SECOND-HARMONIC SATELLITES OF AN INCOMMENSURATE CRYSTAL: HOW THEY RESPOND WHEN ONE CONDITION IS CHANGED

The model and the question

We study a model crystal in which the atom at lattice site R is displaced by s Re[ψ exp(iq·R)]. Here s is a fixed vector and ψ = φ₁ + iφ₂ is a slowly varying amplitude. The wavevector q is incommensurate: no nonzero multiple of it is a reciprocal lattice vector G. Sliding the modulation, ψ → ψ exp(iθ), then costs no energy, and the order parameter is a vector with N = 2 components.

We assume short-range forces, a continuous transition, and coordinates scaled to make the gradient term isotropic. For general N the statistical weight is exp(−H), with

H = ∫ dᵈx [½(∇φ)² + U(φ)],   U = ½ r φ² + ¼ u (φ²)².   (1)

Here φ² = φ_a φ_a, repeated indices are summed, u > 0 and d = 4 − ε. Lengths are in units of the inverse momentum cutoff. The distance t of r from its critical value is proportional to T − T_c.

The Jacobi–Anger expansion of the scattering amplitude gives satellites at momentum transfer Q = G + mq, with amplitude proportional to J_m(Q·s|ψ|)(ψ/|ψ|)^m, where J_m is a Bessel function. We take small displacements and keep its leading term, proportional to ψ^m. In a single ordered domain the Bragg intensities are then

I_m ∝ |⟨ψ^m⟩|².

"Second harmonic" means the satellite with m = 2. We also define

ρ = |⟨ψ²⟩|² / |⟨ψ⟩|⁴ ∝ I₂/I₁²,

which equals 1 for a rigid modulation, meaning one without fluctuations.

The question is how the satellites and the transition respond, in sign and size, to four changes: the temperature, the strength of a pinning potential, the quartic coupling, and a cubic term. The first three answers follow from the scaling of products of fields at one point, called composite operators; the fourth follows from a shift of the field.

The one-loop flow

Integrate out the modes in a thin momentum shell below the cutoff and rescale lengths, with exp(l) the accumulated scale factor. We keep the local potential and work to first order in ε. The one-loop self-energy of the quartic vertex is independent of momentum, so the field has dimension Δ_φ = (d − 2)/2 = 1 − ε/2. The Gaussian integral over the shell gives

∂U/∂l = d·U − Δ_φ φ_a ∂_a U + (K/2) Tr ln(1 + U″).   (2)

The symbol ∂_a means ∂/∂φ_a, U″ is the matrix ∂_a∂_b U, and K is the area of the unit sphere in d dimensions divided by (2π)ᵈ.

For the potential (1), U″ = r + uM with M_ab = φ²δ_ab + 2φ_aφ_b. The matrix M has the eigenvalue 3φ² once and φ² with multiplicity N − 1. Hence Tr M = (N + 2)φ² and Tr M² = (N + 8)(φ²)².

Put g = Ku and expand the logarithm. The quadratic terms give ∂r/∂l = 2r + (N + 2)g at lowest order, so r is of order g at the fixed point. The quartic terms give

∂g/∂l = εg − (N + 8)g²,   g* = ε/(N + 8).   (3)

The slope of the right-hand side at g* is −ε. A deviation from g* therefore decays as exp(−ωl), with ω = ε.

Dimensions and mixing

Add to U a small homogeneous polynomial V of degree n. In the linearised form of (2) the loop contributes (K/2) Tr[(1 + U″)⁻¹V″], which contains three kinds of term:

• Terms proportional to ∂_a∂_a V lower the degree by 2.
• The term −(g/2) Tr(MV″) preserves the degree.
• Terms that raise the degree are of order g² or higher.

Operators of different degree thus mix, but to order g the mixing matrix is triangular and its eigenvalues are its diagonal entries. Each eigenoperator is a leading polynomial plus terms of lower degree, and we name it by the leading polynomial.

Choose V = (φ²)^k P_m, with n = 2k + m. Here P_m is a homogeneous polynomial of degree m with ∂_a∂_a P_m = 0, that is, a traceless symmetric tensor. Euler's theorem and the product rule give

φ_aφ_b ∂_a∂_b V = n(n − 1)V,
φ² ∂_a∂_a V = 2k(2k + 2m + N − 2)V.

The coefficient of V grows as exp(yl), and the dimension of the operator is Δ = d − y. Collecting the diagonal terms,

Δ = n(1 − ε/2) + g[n(n − 1) + k(2k + 2m + N − 2)],   (4)

with g = g* at the fixed point. We need four cases.

One component. For N = 1, m is 0 or 1, and in both cases k(2k + 2m − 1) = n(n − 1)/2. With g* = ε/9,

Δ(φⁿ) = n(1 − ε/2) + n(n − 1)ε/6.   (5)

The quartic operator. For k = 2, m = 0 the square bracket in (4) is 2(N + 8). Thus Δ = 4 = d + ω, which reproduces the decay rate found from (3).

The cubic operator. For k = 1, m = 1 the bracket is N + 8, so Δ = 3 − ε/2 = Δ_φ + 2. To see why, note that a small position-dependent shift of the integration variable φ leaves the partition function unchanged. Inside correlation functions at separated points this gives

∇²φ_a = ∂_a U = rφ_a + uφ²φ_a.

Differentiating the fixed-point form of (2) with respect to φ_a shows that ∂_a U is an eigenoperator with y = Δ_φ, which is the cubic one. It therefore mixes with ∇²φ_a, and the two derivatives add 2 to Δ_φ. A uniform source for it amounts to a shift of φ. Such an operator is called redundant.

The quadratic operators. The scalar φ² (k = 1, m = 0) couples to t and has bracket N + 2. For N ≥ 2 there is also the traceless tensor (k = 0, m = 2), with bracket 2; call its source h. Their eigenvalues are

y_t = 1/ν = 2 − (N + 2)ε/(N + 8),   y_h = 2 − 2ε/(N + 8).   (6)

Their ratio is the crossover exponent,

Φ = y_h/y_t = 1 + Nε/[2(N + 8)].   (7)

For our crystal, the real and imaginary parts of ψ^m are traceless tensors with k = 0. Setting N = 2,

Δ_m = m(1 − ε/2) + m(m − 1)ε/10,   ν = ½ + ε/10.   (8)

Convention for all numbers below: the exponent of each final power law is expanded to first order in ε and then evaluated at ε = 1, that is, in three dimensions. The numbers are predictions of the model in this truncation.

Change 1: move closer to the transition

Below T_c, divide |t| by 4. Take both temperatures close enough to T_c that g has reached g*.

Reasoning. The order weakens, so every satellite fades. For a rigid modulation I₂ would follow I₁². The positive quartic coupling adds m(m − 1)g to the dimension of ψ^m, which makes Δ₂ larger than 2Δ₁. The second harmonic should therefore fade faster than I₁², and ρ should fall.

Calculation. Stop the flow at the scale L = exp(l) where the rescaled |t| reaches 1, so that L ∝ |t|^(−ν). An operator of dimension Δ_m has an average proportional to L^(−Δ_m). Hence

I_m ∝ |t|^(2β_m),   β_m = νΔ_m = m/2 + m(m − 4)ε/20.

The intensities change as follows:

• m = 1: β₁ = 0.350, and I₁ is multiplied by 0.379.
• m = 2: β₂ = 0.800, and I₂ is multiplied by 0.109, against 0.144 if it followed I₁².
• m = 3: β₃ = 1.35, and I₃ is multiplied by 0.0237, against 0.0544 if it followed I₁³.

Since β₂ − 2β₁ = ε/10, we have ρ ∝ |t|^(ε/5). The ratio ρ falls by 24 %.

Change 2: double a pinning potential

Impose a weak static potential of wavevector 2q. It couples to ψ², and with a suitable choice of phase it adds

−½ h Re ψ² = −½ h(φ₁² − φ₂²),   h > 0,

to U. Take g = g* and double h.

Reasoning. The quadratic coefficients of φ₁ and φ₂ become r − h and r + h. The component φ₁ orders first, at a raised temperature, while φ₂ stays noncritical. Without fluctuations the transition would lie at t_c = h.

Fluctuations slow the growth of both t and h under the flow. They slow t more, because its bracket in (4) is N + 2 against 2. This favours h, and the advantage is greater for a weaker potential, for which the flow runs longer. Doubling h should therefore raise t_c by a factor smaller than 2.

Calculation. Run the flow until h exp(y_h l) = 1, and integrate out φ₂ there. The remaining component is critical when t exp(y_t l) equals a constant A. By the fluctuation-free result, A = 1 + O(ε), which is positive for small ε. Eliminating l,

t_c = A h^(1/Φ),   Φ = 1 + ε/10,   1/Φ = 1 − ε/10.

The exponent of the shift is 0.900. Doubling h multiplies the upward shift of the transition temperature by 1.87.

The flow depends on t and h through the combination t/h^(1/Φ), so the temperature window of one-component behaviour widens by the same factor. Inside that window (5) applies and gives ν = ½ + ε/12. The exponent of the first satellite, measured from the shifted transition, is then νΔ_φ = ½ − ε/6. The crossover lowers it from 0.350 to 0.333.

Change 3: double the quartic coupling

Return to h = 0 and let the flow start at g = x g*. We assume x = 0.25 and double it to 0.500. The temperature is adjusted to keep the stopping scale at L = 20.

Reasoning. The quartic operator has Δ = d + ω, larger than d, so it is irrelevant and its starting value cannot alter the limiting exponents. However, a larger starting value keeps g larger at every scale, and g is what suppresses ψ² relative to the square of ψ. We expect a smaller ρ, and a local exponent closer to its limit.

Calculation. The solution of (3) is

g(l) = g* x exp(εl) / [1 + x(exp(εl) − 1)].

With this running coupling, (4) gives Δ₂ − 2Δ₁ = 2g(l). Each step dl therefore contributes a factor exp(−2g dl) to ⟨ψ²⟩/⟨ψ⟩². At the stopping scale, |⟨ψ⟩|² is of order 1/g and the fluctuations are of order 1, so the modulation there is rigid to leading order in g. Integrating from l = 0 to ln L, with g* = ε/10,

ρ = exp(−4 ∫ g dl) = [1 + x(L^ε − 1)]^(−2/5).   (9)

Doubling the coupling lowers ρ from 0.497 to 0.390, a drop of 21 %. For L → ∞ the ratio of the two values tends to 2^(−2/5) = 0.758.

The local exponent is

σ = −∂ ln ρ/∂ ln L = 4g(ln L) = (2ε/5){1 − (1 − x)/[1 + x(L^ε − 1)]}.

It rises from 0.348 to 0.381, toward the limit 2ε/5 = 0.400. The remaining gap closes as L^(−ω) at large L. With L ∝ |t|^(−ν), the limit gives back the law ρ ∝ |t|^(ε/5) of Change 1.

Equation (9) is plotted against L on logarithmic axes, where the slope is −σ, for x = 0.25 and x = 0.500 at ε = 1, together with the pure power law ρ = L^(−2ε/5) of a flow that starts at the fixed point. All three curves begin at the rigid value ρ = 1, and at the marked scale L = 20 the two with x < 1 are still flatter than the power law. At larger L they become parallel to it, with slope −0.400, so doubling the coupling leaves the limiting exponent unchanged and only multiplies ρ by 0.758.

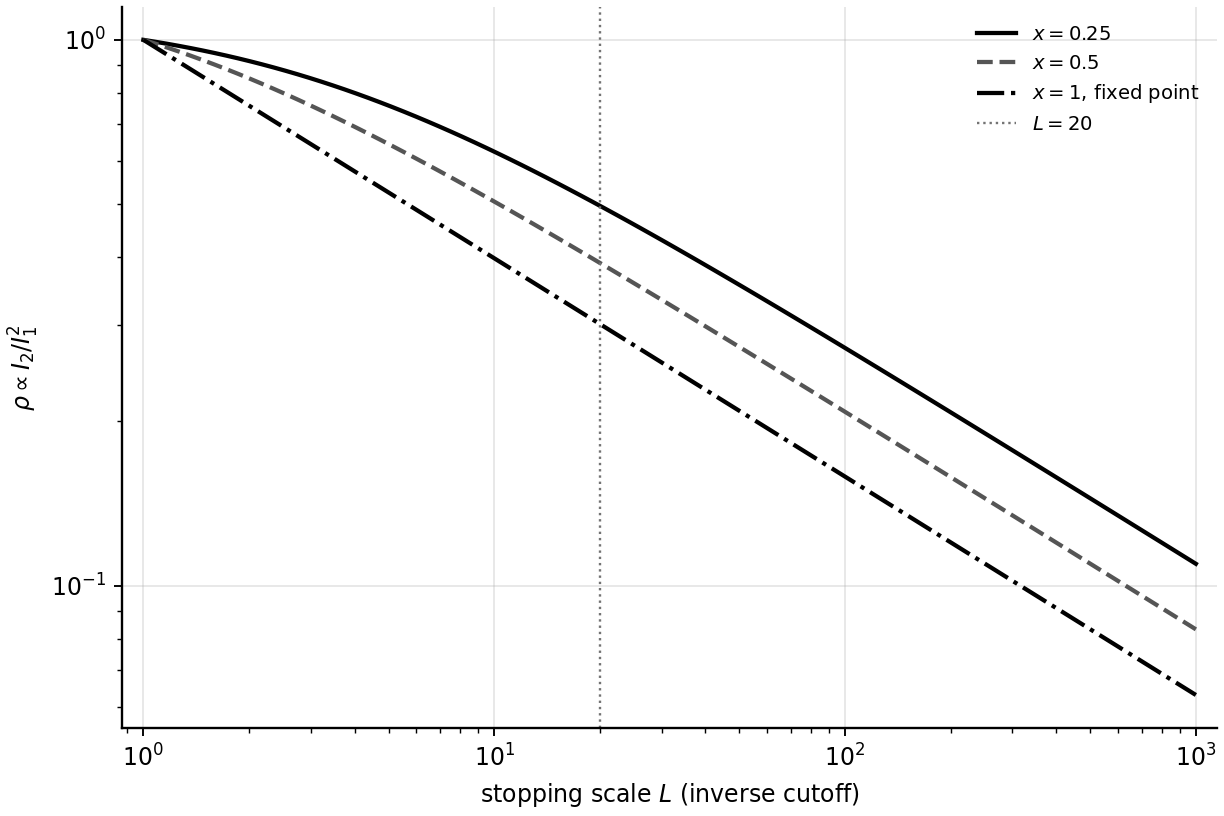

Change 4: double a cubic term in the pinned crystal

Describe the pinned crystal by the N = 1 form of (1), with φ = φ₁ and its own parameters r and u, and let r_c be its critical value of r. Potentials of wavevectors 3q and q couple to ψ³ and ψ, so we model their effect by

U = ½ rφ² + ¼ uφ⁴ + wφ³ − fφ.

We assume u = 1 and w = 0.05 in cutoff units. Double w, retuning f to stay on a critical point.

Reasoning. By (5), φ³ has y = 1 − ε/2, which is positive, so w grows under the flow. Because the operator is redundant, this growth is a displacement of the origin of φ and brings no new critical behaviour. The cubic term does reduce the smallest curvature of U, so the potential softens at a higher r. The critical point should move up in temperature, by an amount even in w, with unchanged exponents.

Calculation. Substitute φ = χ − w/u. The gradient term and the integration measure are unchanged, and the cubic term cancels. Up to a constant,

U = ½ r′χ² + ¼ uχ⁴ − f′χ,
r′ = r − 3w²/u,   f′ = f + rw/u − 2w³/u².

This is the original one-component model in a field f′, so its exponents are those that follow from (5). It is critical at r′ = r_c and f′ = 0, that is, at

r = r_c + 3w²/u,   f = −r_c w/u − w³/u².

Doubling w raises the upward shift of r from 0.00750 to 0.0300, a factor of 4. At the critical point ⟨χ⟩ = 0, so ⟨φ⟩ = −w/u, which goes from −0.0500 to −0.100. The first satellite thus keeps a Bragg intensity proportional to w²/u² at the critical point, and this also grows by a factor of 4. Both factors are independent of ε, whereas the factor 1.87 of Change 2 contains the anomalous dimensions through Φ.